Dear colleague,

Your silicon coupon thins at a rate independent of radius when HF supply sets the pace, because the spinning liquid approaches it with an axial velocity that depends on height alone. Below are the law, its limits and the numbers for 300 rpm.

1. Premises and dimensional analysis

The coupon is a circle of radius R, centred on the rotation axis and flush with an inert holder. The flow is steady and laminar, and it is the flow above an infinite disc. D and the kinematic viscosity ν are constant. The angular speed ω is in rad/s, so n revolutions per minute give ω = 2πn/(1 min). Six HF are consumed per silicon atom. If J is the molar HF flux into the surface, the thinning speed is

V = Vm J/6,

where Vm is the molar volume of silicon. The bulk HF concentration is c. I work to leading order in φ = Vm c/6, which removes the normal flow caused by dissolution.

For instantaneous reaction and R → ∞, J/c is a velocity that depends on D, ν and ω alone. Dimensional analysis then gives

J = c √(νω) f(Sc), with Sc = ν/D.

A finite reaction velocity k and a finite R add two groups, K = kδ/D and R/δ, where δ is the diffusion thickness found next.

2. The transport-limited law

Let z be the height above the surface, ζ = z√(ω/ν), and let the axial velocity be −√(νω) h(ζ). Von Kármán's solution has h = aζ² − ζ³/3 + … near the wall, with a = 0.51023. The cubic term follows from the radial momentum balance at the wall, where the centrifugal term fixes the curvature of the radial velocity.

The concentration C(z) obeys D C″ = −√(νω) h C′, with C(0) = 0 and C(∞) = c. The radial velocity drops out because C does not depend on r. One integration gives C′, and a second gives

J = cD√(ω/ν)/I, I = ∫₀^∞ exp[−Sc ∫₀^ζ h dξ] dζ.

For Sc → ∞ the quadratic term of h suffices. With A = a ω^(3/2) ν^(−1/2),

δ = Γ(4/3) (3D/A)^(1/3), J = Dc/δ,

V₀ = (B/6) Vm c D^(2/3) ν^(−1/6) ω^(1/2),
B = (a/3)^(1/3)/Γ(4/3) = 0.620.

No radius appears. Four times the spin speed doubles V₀.

3. Schmidt number

Large Sc. Expand the exponential to first order in the cubic term of h. The integral I grows by the factor 1 + ε Sc^(−1/3), so

V = V₀ [1 − ε Sc^(−1/3) + …],
ε = (3/a)^(1/3) Γ(5/3)/[12 a Γ(4/3)] = 0.298.

The correction is negative because the cubic term weakens the inflow.

Small Sc. The concentration layer now extends far beyond the viscous layer, where h has reached its limit h∞ = 0.88447. Define Δ = ∫₀^∞ (h∞ − h) dζ. The inner integral tends to h∞ζ − Δ, hence I = (1 + Sc Δ + …)/(Sc h∞) and

V = (Vm c/6) h∞ √(νω) [1 − Sc Δ + …].

D has left the leading term, and the viscosity exponent has changed from −1/6 to 1/2. The two leading laws meet at Sc = (B/h∞)^(3/2) = 0.588.

4. Reaction velocity and spin speed

Let the surface consume HF at the rate J = k C(0). Diffusion supplies D[c − C(0)]/δ. Equating the two gives

V = V₀ K/(1 + K), K = kδ/D.

Large K: V = V₀ (1 − 1/K + …), the transport limit.
Small K: V = (Vm k c/6)(1 − K + …), the reaction limit, whose leading term is independent of ω, D and ν.

The crossover K = 1 lies at

ω× = k² ν^(1/3)/(B² D^(4/3)),

and K = √(ω×/ω). Slow spinning therefore favours transport control, and fast spinning leads out of it. V is proportional to c in both limits, so changing c does not move this crossover. With a uniform k, the thinning stays radially uniform on both sides.

The full law V = V₀K/(1 + K) is compared with its leading transport and reaction limits, with V in units of Vm k c/6 and ω in units of ω×, so that no other parameter has to be fixed. The two limits meet at K = 1, where the full law gives half their common value. It stays below both limits and approaches the transport limit towards slow spinning and the reaction limit towards fast spinning.

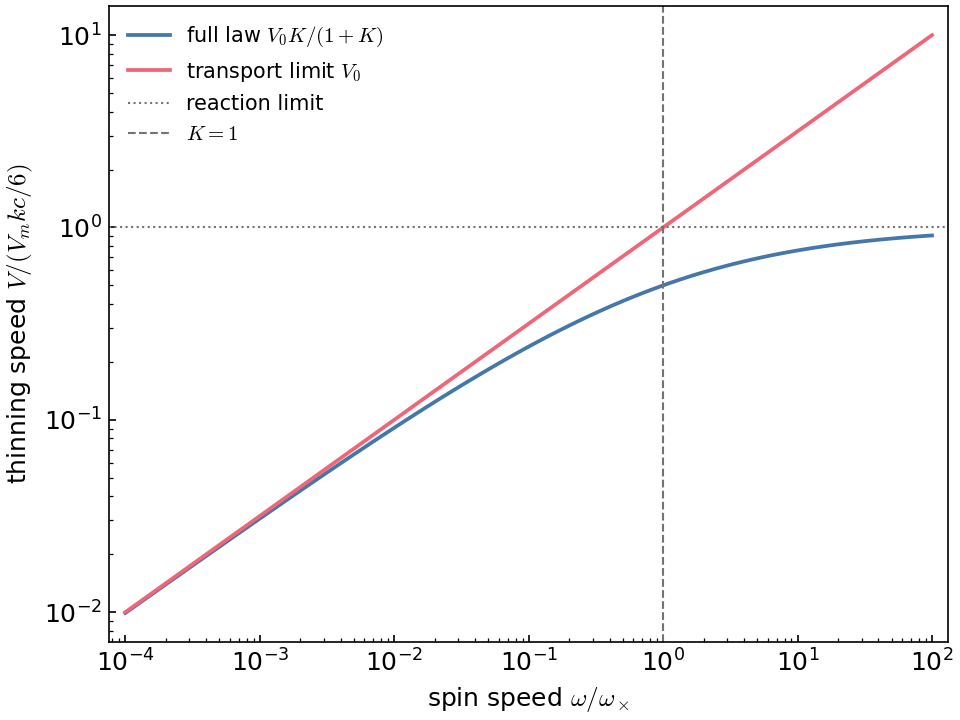

5. Coupon size

Large R. Near the wall the radial velocity is A r z, directed outwards. The inert holder thus lies downstream of the coupon and acts back on it by radial diffusion alone. At the edge, let λ be the length over which diffusion, D/λ², balances radial convection, (A R λ)/λ. This gives

λ = √(D/(A R)) = δ √(δ/[3 Γ(4/3)³ R]).

Within this band the flux changes by an amount of order J. The band covers a fraction of about 2λ/R of the area, so the mean thinning speed changes by a relative amount of order (δ/R)^(3/2).

Small R. For R ≪ δ and instantaneous reaction, diffusion dominates near the coupon. Weber's result for an absorbing disc in an inert plane is a total uptake of 4DcR. Division by πR² gives the mean speed

V̄ = 2 Vm D c/(3πR) [1 + O(R/δ)].

The correction arises because convection cuts off the depleted region at a distance of order δ. This shifts the concentration felt by the disc by order cR/δ. The local flux in this limit varies as 1/√(R² − r²), so uniformity is lost. The leading mean rates meet at R× = 4δ/π.

6. Numbers for the coupon

The conditions are 300 rpm, c = 1000 mol/m³, R = 5 mm and a holder radius of 25 mm. The model takes these assumed parameters: Vm = 12 cm³/mol, D = 2 × 10⁻⁹ m²/s, ν = 10⁻⁶ m²/s and k = 1 mm/s. The results below belong to this model.

Angular speed: ω = 31.4 rad/s
Dissolution parameter: φ = 0.00200
Viscous length: √(ν/ω) = 178 µm
Diffusion thickness: δ = 36.2 µm
Transport-limited thinning: V₀ = 110 nm/s

Schmidt number: Sc = 500
First-order reduction from finite Sc: 3.75 %
Reaction group: K = 18.1
First-order reduction from finite k: 5.52 %

Spin speed at K = 1: 9.84 × 10⁴ rpm
Edge length: λ = 2.11 µm
Crossover radius: R× = 46.1 µm

The holder Reynolds number, ω times the holder radius squared over ν, is 1.96 × 10⁴; laminar flow remains a premise here, and also at the K = 1 spin speed.

The finite-Sc and reaction corrections combine as resistances in series:

V = (Vm c/6)/[1/k + δ(1 + ε Sc^(−1/3))/D] = 101 nm/s.

This is 8.49 % below V₀. The model coupon is on the transport-limited side of the reaction crossover and on the large-radius side of the size crossover. Its interior thins uniformly, and the edge disturbance is confined to a band narrower than the diffusion layer.

To test for transport control, raise the spin speed by a small factor and compare the rates. From V = V₀K/(1 + K), the local exponent is

d ln V/d ln ω = K/[2(1 + K)],

which is 0.474 for this model. An exponent of 1/2 marks full transport control, 1/4 marks the crossover, and zero marks reaction control.